\section*{Maximum throughput of a digital etch of InP from etch-depth data}

In a digital etch of InP, each cycle oxidises the surface in hydrogen peroxide solution and then dissolves the oxide in an acid. The oxidation time $t$ is the recipe setting to be chosen. We derive the value of $t$ that gives the greatest average removal rate when the oxide grows logarithmically. We then infer the parameters that fix this value from six etch depths and one clock reading, and carry the errors of those data through to the recipe.

\subsection*{The model}

The model rests on three premises.

\begin{enumerate}
\item A cycle consists of a peroxide step of duration $t$, a rinse, an acid step and a second rinse. Everything other than the peroxide step, transfers included, takes an overhead time $t_{\mathrm{o}}>0$ that does not depend on $t$.
\item The acid removes all of the oxide, and no InP is consumed outside the peroxide step. Every cycle, including the first, starts from the same flat, oxide-free surface.
\item The rate of oxidation falls exponentially with the thickness $s$ of InP already consumed in the current cycle.
\end{enumerate}

We write the third premise with a positive length $s_0$ and a positive time $\tau$:
\begin{equation}
\frac{ds}{dt}=\frac{s_0}{\tau}\,e^{-s/s_0},\qquad s(0)=0 .
\label{eq:law}
\end{equation}
Here $s$ measures the semiconductor consumed, not the oxide formed, so no volume ratio between the two is needed. Separating the variables gives $e^{s/s_0}=1+t/\tau$, and therefore
\begin{equation}
s(t)=s_0\ln\left(1+\frac{t}{\tau}\right),\qquad \frac{ds}{dt}=\frac{s_0}{t+\tau}.
\label{eq:s}
\end{equation}
The oxidation starts at the rate $s_0/\tau$ and has slowed to half that rate at $t=\tau$.

By the first two premises, a run of $N$ cycles etches a depth $D$ in a time $T$, where
\begin{equation}
D=N s_0\ln\left(1+\frac{t}{\tau}\right),\qquad T=N(t+t_{\mathrm{o}}).
\label{eq:run}
\end{equation}
We take the average removal rate $R=D/T$ as the measure of throughput:
\begin{equation}
R(t)=\frac{s_0\ln(1+t/\tau)}{t+t_{\mathrm{o}}}.
\label{eq:R}
\end{equation}

\subsection*{The data and the problem}

The following readings are made up for this exercise and rounded as data are. Everything inferred from them belongs to the model and is not a measured property of InP. Six masked samples each receive $N=50$ cycles, with a different oxidation time for each sample, and the depth of the etched step is read afterwards.

\begin{center}
\begin{tabular}{ccc}
\hline
Run $i$ & Oxidation time $t_i$ (s) & Depth $D_i$ (nm) \\
\hline
1 & 2 & 7.2 \\
2 & 5 & 12.7 \\
3 & 15 & 24.6 \\
4 & 40 & 36.8 \\
5 & 120 & 50.5 \\
6 & 300 & 64.0 \\
\hline
\end{tabular}
\end{center}

Each depth has a standard deviation $\sigma=0.5$ nm, rounding included. Run 3 is also timed from start to finish and takes $T_3=4410$ s, with a standard deviation $\sigma_T=30$ s. All seven errors are taken to be independent and Gaussian with zero mean. The cycle count and the oxidation times are taken to be free of error, and every $\pm$ below denotes one standard deviation.

The problem is to find $s_0$, $\tau$ and $t_{\mathrm{o}}$, the best oxidation time and the maximum rate, each with its uncertainty, and then the fastest recipe for a recess of depth $H=20$ nm.

\subsection*{Step 1: the condition for maximum throughput}

Differentiating Eq.~\eqref{eq:R} gives
\begin{equation}
\frac{dR}{dt}=-\frac{s_0\,F(t)}{(t+\tau)(t+t_{\mathrm{o}})^2},\qquad
F(t)=(t+\tau)\ln\left(1+\frac{t}{\tau}\right)-t-t_{\mathrm{o}} .
\label{eq:dR}
\end{equation}
The function $F$ starts at $F(0)=-t_{\mathrm{o}}<0$. Its slope is $\ln(1+t/\tau)$, which is positive for $t>0$ and grows without bound. Hence $F$ has a single positive zero $t_*$. The rate rises for $t<t_*$ and falls for $t>t_*$, so the zero is the global maximum of $R$. It satisfies
\begin{equation}
t_*+t_{\mathrm{o}}=(t_*+\tau)\ln\left(1+\frac{t_*}{\tau}\right).
\label{eq:opt}
\end{equation}
Substituting this for the denominator of Eq.~\eqref{eq:R} cancels the logarithm and leaves the maximum rate
\begin{equation}
R_*=\frac{s_0}{t_*+\tau}.
\label{eq:Rmax}
\end{equation}
By Eq.~\eqref{eq:s}, the right-hand side is the instantaneous oxidation rate at $t_*$. The oxidation should therefore stop when its instantaneous rate has fallen to the average rate of the whole cycle. The length $s_0$ does not appear in Eq.~\eqref{eq:opt}: it scales the rate without moving the optimum.

To solve Eq.~\eqref{eq:opt}, put $L=\ln(1+t_*/\tau)$, so that $t_*=\tau(e^L-1)$. The condition becomes $(L-1)e^{L}=t_{\mathrm{o}}/\tau-1$. Dividing by $e$ brings it to the form $we^w=z$ with $w=L-1$, which defines the Lambert function $w=W(z)$. Since $L>0$, we have $w>-1$, which selects the principal branch $W_0$:
\begin{equation}
L=1+W_0\left(\frac{t_{\mathrm{o}}/\tau-1}{e}\right),\qquad t_*=\tau\left(e^{L}-1\right).
\label{eq:lambert}
\end{equation}

\subsection*{Step 2: the parameters from the data}

The clock reading gives the overhead through Eq.~\eqref{eq:run}:
\begin{equation}
t_{\mathrm{o}}=\frac{T_3}{N}-t_3=73.2\ \mathrm{s},
\end{equation}
with the standard deviation $\sigma_T/N=0.6$ s.

For the depths, define the amplitude $A=Ns_0$ and the three functions
\begin{equation}
g(t)=\ln\left(1+\frac{t}{\tau}\right),\qquad
h(t)=-\frac{\partial g}{\partial\ln\tau}=\frac{t}{t+\tau},\qquad
q(t)=\frac{h}{g}.
\label{eq:ghq}
\end{equation}
A subscript $i$ means the value at $t_i$, so the model depth of run $i$ is $Ag_i$.

We first check that depths can separate $s_0$ from $\tau$. Because $h=1-e^{-g}$,
\begin{equation}
q=\frac{1-e^{-g}}{g}=\int_0^1 e^{-gv}\,dv .
\label{eq:q}
\end{equation}
Thus $q$ lies between 0 and 1 and decreases strictly as $t$ increases. The ratio $g_j/g_i$ of two model depths is independent of $s_0$, and its logarithm has the derivative $q_i-q_j$ with respect to $\ln\tau$. This derivative is positive for $t_j>t_i$. Two error-free depths at different oxidation times therefore determine $\tau$ uniquely, and either depth then gives $s_0$.

With independent Gaussian errors of equal size, the maximum-likelihood estimate minimises
\begin{equation}
\chi^2=\frac{1}{\sigma^2}\sum_i\left(D_i-Ag_i\right)^2 .
\end{equation}
Setting the derivatives with respect to $A$ and $\ln\tau$ to zero gives
\begin{equation}
\sum_i (D_i-Ag_i)\,g_i=0,\qquad \sum_i (D_i-Ag_i)\,h_i=0 .
\label{eq:normal}
\end{equation}
We abbreviate sums over the runs as $S_{gh}=\sum_i g_ih_i$, $S_{Dg}=\sum_i D_ig_i$, and so on. The first condition gives $A$ for any $\tau$, and inserting it into the second leaves one equation for $\tau$:
\begin{equation}
A=\frac{S_{Dg}}{S_{gg}},\qquad S_{Dg}S_{gh}-S_{Dh}S_{gg}=0 .
\label{eq:fit}
\end{equation}
A numerical root search between 1 s and 10 s locates the minimum of $\chi^2$ at
\begin{equation}
\tau=3.18\ \mathrm{s},\qquad A=13.97\ \mathrm{nm},\qquad s_0=0.2795\ \mathrm{nm}.
\end{equation}
The fitted depths and the residuals follow from these values.

\begin{center}
\begin{tabular}{ccccc}
\hline
Run & $g_i$ & $h_i$ & $Ag_i$ (nm) & $D_i-Ag_i$ (nm) \\
\hline
1 & 0.488 & 0.386 & 6.83 & $0.37$ \\
2 & 0.946 & 0.612 & 13.22 & $-0.52$ \\
3 & 1.745 & 0.825 & 24.38 & $0.22$ \\
4 & 2.610 & 0.926 & 36.47 & $0.33$ \\
5 & 3.658 & 0.974 & 51.12 & $-0.62$ \\
6 & 4.559 & 0.990 & 63.71 & $0.29$ \\
\hline
\end{tabular}
\end{center}

The residuals give $\chi^2=4.13$. For a fit linearised in its two parameters, six readings with Gaussian errors yield a chi-squared distribution with four degrees of freedom, whose mean is 4 and whose standard deviation is $\sqrt{8}$. The value found lies within one standard deviation of that mean, so the data are consistent with the logarithmic law and the stated $\sigma$.

The inferred ratio $t_{\mathrm{o}}/\tau=23.05$ gives $L=2.614$ in Eq.~\eqref{eq:lambert}. With Eq.~\eqref{eq:Rmax}, the optimum is
\begin{equation}
t_*=40.2\ \mathrm{s},\qquad R_*=6.44\ \mathrm{pm/s},
\end{equation}
and each cycle then removes $s_*=s_0L=0.731$ nm. The time $t_*$ lies between $t_1$ and $t_6$, so the fitted law is used inside the range of the data. At the longest time $t_6$, the model removes 1.74 times as much per cycle but reaches 53.0\,\% of the maximum rate.

The average rate $R(t)$ has a broad maximum at $t_*=40.2$ s, exactly where the falling instantaneous rate $ds/dt$ crosses it: beyond this time, further oxidation is slower than the cycle average and lowers it. Both curves are drawn on logarithmic axes for the inferred values $s_0=0.2795$ nm, $\tau=3.18$ s and $t_{\mathrm{o}}=73.2$ s. The points are the average rates $D_i/[N(t_i+t_{\mathrm{o}})]$ of the six runs, which cover both sides of the maximum.

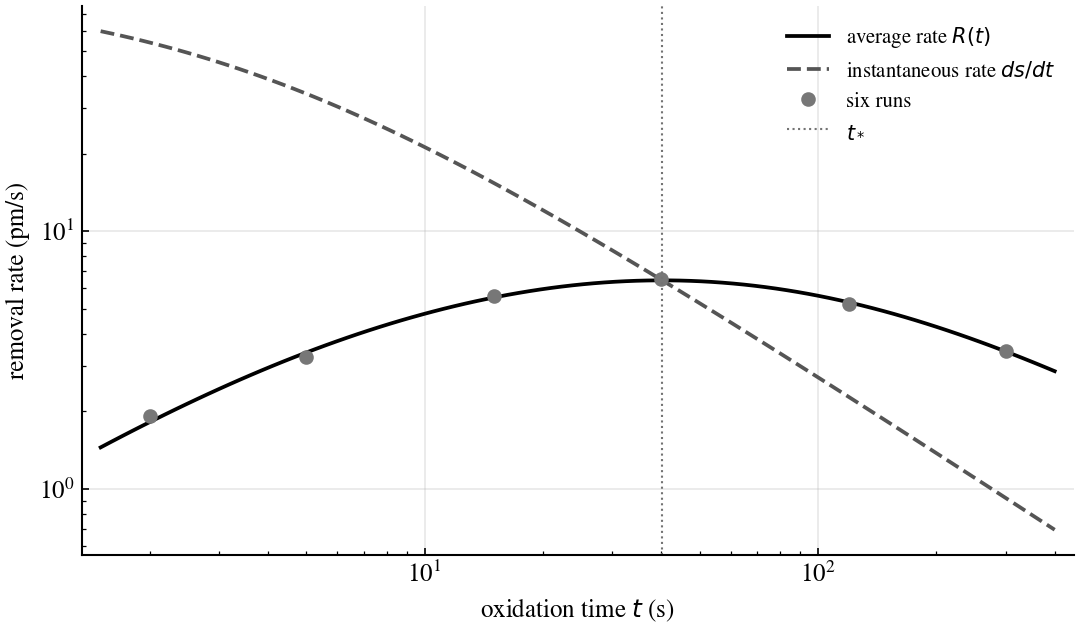

\subsection*{Step 3: from depth errors to parameter errors}

Let reading $i$ differ from the true depth by $\varepsilon_i$, and denote the resulting relative errors of the parameters by
\begin{equation}
a=\delta\ln s_0,\qquad b=\delta\ln\tau,\qquad c=\delta\ln t_{\mathrm{o}} .
\end{equation}
We work to first order in the errors and evaluate the coefficients at the fitted parameters. By Eq.~\eqref{eq:ghq}, the fitted depth of run $i$ moves by $A(g_ia-h_ib)$, so its residual is $\varepsilon_i-A(g_ia-h_ib)$. Inserting this into Eq.~\eqref{eq:normal} gives two linear equations:
\begin{equation}
S_{gg}\,a-S_{gh}\,b=\frac{1}{A}\sum_i g_i\varepsilon_i,\qquad
S_{gh}\,a-S_{hh}\,b=\frac{1}{A}\sum_i h_i\varepsilon_i .
\end{equation}
Define $\Delta=S_{gg}S_{hh}-S_{gh}^2$. The ratios $q_i=h_i/g_i$ differ from run to run, so the Cauchy--Schwarz inequality is strict and $\Delta>0$. The solution is
\begin{equation}
a=\frac{1}{A\Delta}\sum_i\left(S_{hh}g_i-S_{gh}h_i\right)\varepsilon_i,\qquad
b=\frac{1}{A\Delta}\sum_i\left(S_{gh}g_i-S_{gg}h_i\right)\varepsilon_i .
\label{eq:ab}
\end{equation}

Now form $a^2$, $b^2$ and $ab$ and average over the errors. Independence removes the terms with $i\neq j$, and each $\varepsilon_i^2$ averages to $\sigma^2$. The remaining sums of products of the brackets equal $S_{hh}\Delta$, $S_{gg}\Delta$ and $S_{gh}\Delta$, respectively. The variances and the covariance are therefore
\begin{equation}
\sigma_a^2=\frac{\sigma^2S_{hh}}{A^2\Delta},\qquad
\sigma_b^2=\frac{\sigma^2S_{gg}}{A^2\Delta},\qquad
\langle ab\rangle=\frac{\sigma^2S_{gh}}{A^2\Delta}.
\label{eq:cov}
\end{equation}
Since $h_i<g_i$ for every run, $\sigma_b>\sigma_a$ for any choice of oxidation times: $\tau$ has the larger relative uncertainty.

The six runs give $S_{gg}=45.154$, $S_{gh}=12.700$, $S_{hh}=3.991$ and $\Delta=18.92$. Hence $\sigma_a=1.64$\,\% and $\sigma_b=5.53$\,\%. The correlation coefficient is
\begin{equation}
\rho=\frac{S_{gh}}{\sqrt{S_{gg}S_{hh}}}=0.946.
\end{equation}
It is positive because a larger $s_0$ deepens every run while a larger $\tau$ makes every run shallower, so errors of equal sign partly compensate in the fit. The overhead comes from a separate reading, so $c$ is independent of $a$ and $b$, with $\sigma_c=\sigma_T/(Nt_{\mathrm{o}})=0.82$\,\%.

The same compensation enters any predicted depth. At a fixed oxidation time, $\delta\ln s=a-qb$. Its variance follows from Eq.~\eqref{eq:cov}, and completing the square in $q$ gives
\begin{equation}
V(q)=\frac{\sigma^2\left(S_{hh}-2qS_{gh}+q^2S_{gg}\right)}{A^2\Delta}
=\frac{\sigma^2}{A^2S_{gg}}+\sigma_b^2\,(q-q_0)^2,
\label{eq:V}
\end{equation}
where $q_0=S_{gh}/S_{gg}=0.281$ is the mean of the $q_i$ with weights $g_i^2$. The first term is the variance that would remain if $\tau$ were known. The second is the cost of not knowing $\tau$, and it vanishes at the oxidation time for which $q=q_0$.

\subsection*{Step 4: from parameter errors to the optimum}

The optimum is defined by $F=0$, and the partial derivatives of $F$ there are
\begin{equation}
\frac{\partial F}{\partial t}=L,\qquad
\frac{\partial F}{\partial\tau}=L-\frac{t_*}{\tau},\qquad
\frac{\partial F}{\partial t_{\mathrm{o}}}=-1 .
\end{equation}
Keeping $F$ at zero requires $L\,\delta t_*=(t_*-\tau L)\,b+t_{\mathrm{o}}\,c$. Equation~\eqref{eq:opt} gives $t_*-\tau L=t_*L-t_{\mathrm{o}}$, so division by $t_*L$ yields
\begin{equation}
\delta\ln t_*=(1-k)\,b+k\,c,\qquad k=\frac{t_{\mathrm{o}}}{t_*L}.
\label{eq:dt}
\end{equation}
Because $t_*/\tau=e^L-1>L$, the coefficient of $b$ is positive, and $0<k<1$. The best oxidation time thus increases with both $\tau$ and $t_{\mathrm{o}}$. Here $k=0.697$, and the standard deviation of $t_*$ is
\begin{equation}
\sigma_t=t_*\sqrt{(1-k)^2\sigma_b^2+k^2\sigma_c^2}=0.71\ \mathrm{s}.
\end{equation}

For the maximum rate, the shift of $t_*$ contributes nothing at first order, because $dR/dt=0$ there. We can therefore differentiate Eq.~\eqref{eq:R} at fixed $t=t_*$:
\begin{equation}
\delta\ln R_*=a-q(t_*)\,b-\frac{t_{\mathrm{o}}}{t_*+t_{\mathrm{o}}}\,c .
\end{equation}
By Eq.~\eqref{eq:opt}, $q(t_*)=t_*/[(t_*+\tau)L]$ equals the fraction $f$ of the cycle spent on oxidation. Thus
\begin{equation}
\delta\ln R_*=a-f\,b-(1-f)\,c,\qquad f=\frac{t_*}{t_*+t_{\mathrm{o}}},
\label{eq:dlnR}
\end{equation}
and the standard deviation $\sigma_R$ of the maximum rate obeys
\begin{equation}
\left(\frac{\sigma_R}{R_*}\right)^2=V(f)+(1-f)^2\sigma_c^2 .
\label{eq:sigR}
\end{equation}
With $f=0.354$, the depths contribute $\sqrt{V(f)}=0.67$\,\% and the clock contributes 0.53\,\%. Added in quadrature, they give $\sigma_R/R_*=0.85$\,\%.

The maximum rate is therefore known with a smaller relative uncertainty than either $s_0$ or $\tau$. Leaving out the covariance $\langle ab\rangle$ would give 2.61\,\%, more than three times the correct figure, so the correlation has to be passed on together with the two fitted parameters.

Equation~\eqref{eq:dlnR} also applies to deliberate changes. A small fractional cut in the overhead raises $R_*$ by $1-f=0.646$ times that fraction, provided the shortened steps still satisfy the second premise.

\subsection*{Step 5: the cost of a wrong setting}

An error in $t_*$ makes the process run off its maximum. Differentiating Eq.~\eqref{eq:dR} once more, and using $F=0$ and $dF/dt=L$ at the optimum, gives
\begin{equation}
\left.\frac{d^2R}{dt^2}\right|_{t_*}=-\frac{s_0L}{(t_*+\tau)(t_*+t_{\mathrm{o}})^2}
=-\frac{R_*}{(t_*+\tau)(t_*+t_{\mathrm{o}})} .
\end{equation}
To second order in a setting error $\delta t$, the fractional loss of rate is
\begin{equation}
1-\frac{R(t_*+\delta t)}{R_*}=\frac{(\delta t)^2}{2(t_*+\tau)(t_*+t_{\mathrm{o}})} .
\label{eq:loss}
\end{equation}
Averaging replaces $(\delta t)^2$ by $\sigma_t^2$ and gives an expected loss of 0.0052\,\%.

A process window follows from Eq.~\eqref{eq:R} without expansion. If a loss of 1\,\% is allowed, the two roots of the resulting equation for $t$ are 31.4 s and 51.4 s. The window extends further above $t_*$ than below it, and each edge is more than ten times $\sigma_t$ away from $t_*$.

\subsection*{Step 6: errors shared by all readings}

Equation~\eqref{eq:cov} rests on independent errors, so an error common to all depths has to be treated separately. Suppose first that a calibration error multiplies every depth by the same positive factor. The equation for $\tau$ in Eq.~\eqref{eq:fit} is homogeneous in the $D_i$, so $\tau$ and $t_*$ are unchanged. Both $s_0$ and $R_*$ are multiplied by that factor.

Suppose next that every depth is too large by the same amount $\varepsilon_0$. Equation~\eqref{eq:ab} holds for any small errors, and with $S_g=\sum_i g_i$ and $S_h=\sum_i h_i$ it gives
\begin{equation}
a=\frac{\varepsilon_0\left(S_{hh}S_g-S_{gh}S_h\right)}{A\Delta},\qquad
b=\frac{\varepsilon_0\left(S_{gh}S_g-S_{gg}S_h\right)}{A\Delta}.
\end{equation}
For an assumed offset $\varepsilon_0=0.5$ nm, the results are $a=-0.75$\,\% and $b=-6.61$\,\%. By Eqs.~\eqref{eq:dt} and \eqref{eq:dlnR}, the inferred $t_*$ shifts by $-0.81$ s and the inferred $R_*$ by $1.59$\,\%. The setting stays inside the process window, but the maximum rate is overestimated by more than $\sigma_R$.

\subsection*{Step 7: which runs carry the information}

Equations~\eqref{eq:cov} and \eqref{eq:V} depend on the oxidation times, the parameters and $\sigma$, but not on the residuals. They can therefore rate other sets of runs. The table compares the full set with its two halves, all evaluated at the parameters fitted above and hence at the same $f$.

\begin{center}
\begin{tabular}{lcccc}
\hline
Runs used & $\sigma_a$ (\%) & $\sigma_b$ (\%) & $q_0$ & $\sqrt{V(f)}$ (\%) \\
\hline
1 to 3 & 9.8 & 18.3 & 0.528 & 3.63 \\
4 to 6 & 3.0 & 11.3 & 0.256 & 1.25 \\
1 to 6 & 1.6 & 5.5 & 0.281 & 0.67 \\
\hline
\end{tabular}
\end{center}

The three long runs determine both parameters and the maximum rate better than the three short ones do. They supply most of $S_{gg}$, which sets the first term of Eq.~\eqref{eq:V}. Adding the short runs to them lowers $V(f)$ mainly through the second term, by reducing $\sigma_b$ and by moving $q_0$ towards $f$.

\subsection*{Step 8: a recipe with a whole number of cycles}

To reach the depth $H$ in $n$ cycles, Eq.~\eqref{eq:run} requires the oxidation time $t^{(n)}$ and the total time $T^{(n)}$ given by
\begin{equation}
t^{(n)}=\tau\left[\exp\left(\frac{H}{ns_0}\right)-1\right],\qquad
T^{(n)}=n\left(t^{(n)}+t_{\mathrm{o}}\right)=\frac{H}{R\left(t^{(n)}\right)} .
\end{equation}
The time $t^{(n)}$ decreases as $n$ increases, and $R$ falls on either side of its single maximum. The fastest recipe therefore uses one of the two whole numbers next to $H/s_*=27.37$.

With $n=27$, the oxidation time is 41.8 s and the total time is 3104.6 s. With $n=28$, they are 37.7 s and 3105.9 s. The faster choice is $n=27$, and both totals exceed the lower bound $H/R_*=3103.8$ s by less than one part in a thousand. For the faster recipe, the errors of the fitted parameters give the etched depth a standard deviation $H\sqrt{V(q)}=0.13$ nm, with $q$ evaluated at its oxidation time. The overhead error does not enter this figure, because the depth in Eq.~\eqref{eq:run} is independent of $t_{\mathrm{o}}$.

\subsection*{Result}

Under the three premises of the model, and with independent reading errors propagated to first order, the data give
\begin{equation}
\begin{aligned}
s_0&=(0.2795\pm 0.0046)\ \mathrm{nm},\\
\tau&=(3.18\pm 0.18)\ \mathrm{s},\\
t_{\mathrm{o}}&=(73.2\pm 0.6)\ \mathrm{s},
\end{aligned}
\end{equation}
with a correlation coefficient of 0.946 between $s_0$ and $\tau$. The throughput is greatest at the oxidation time $t_*=(40.2\pm 0.7)$ s, where the average removal rate is $R_*=(6.44\pm 0.05)$ pm/s.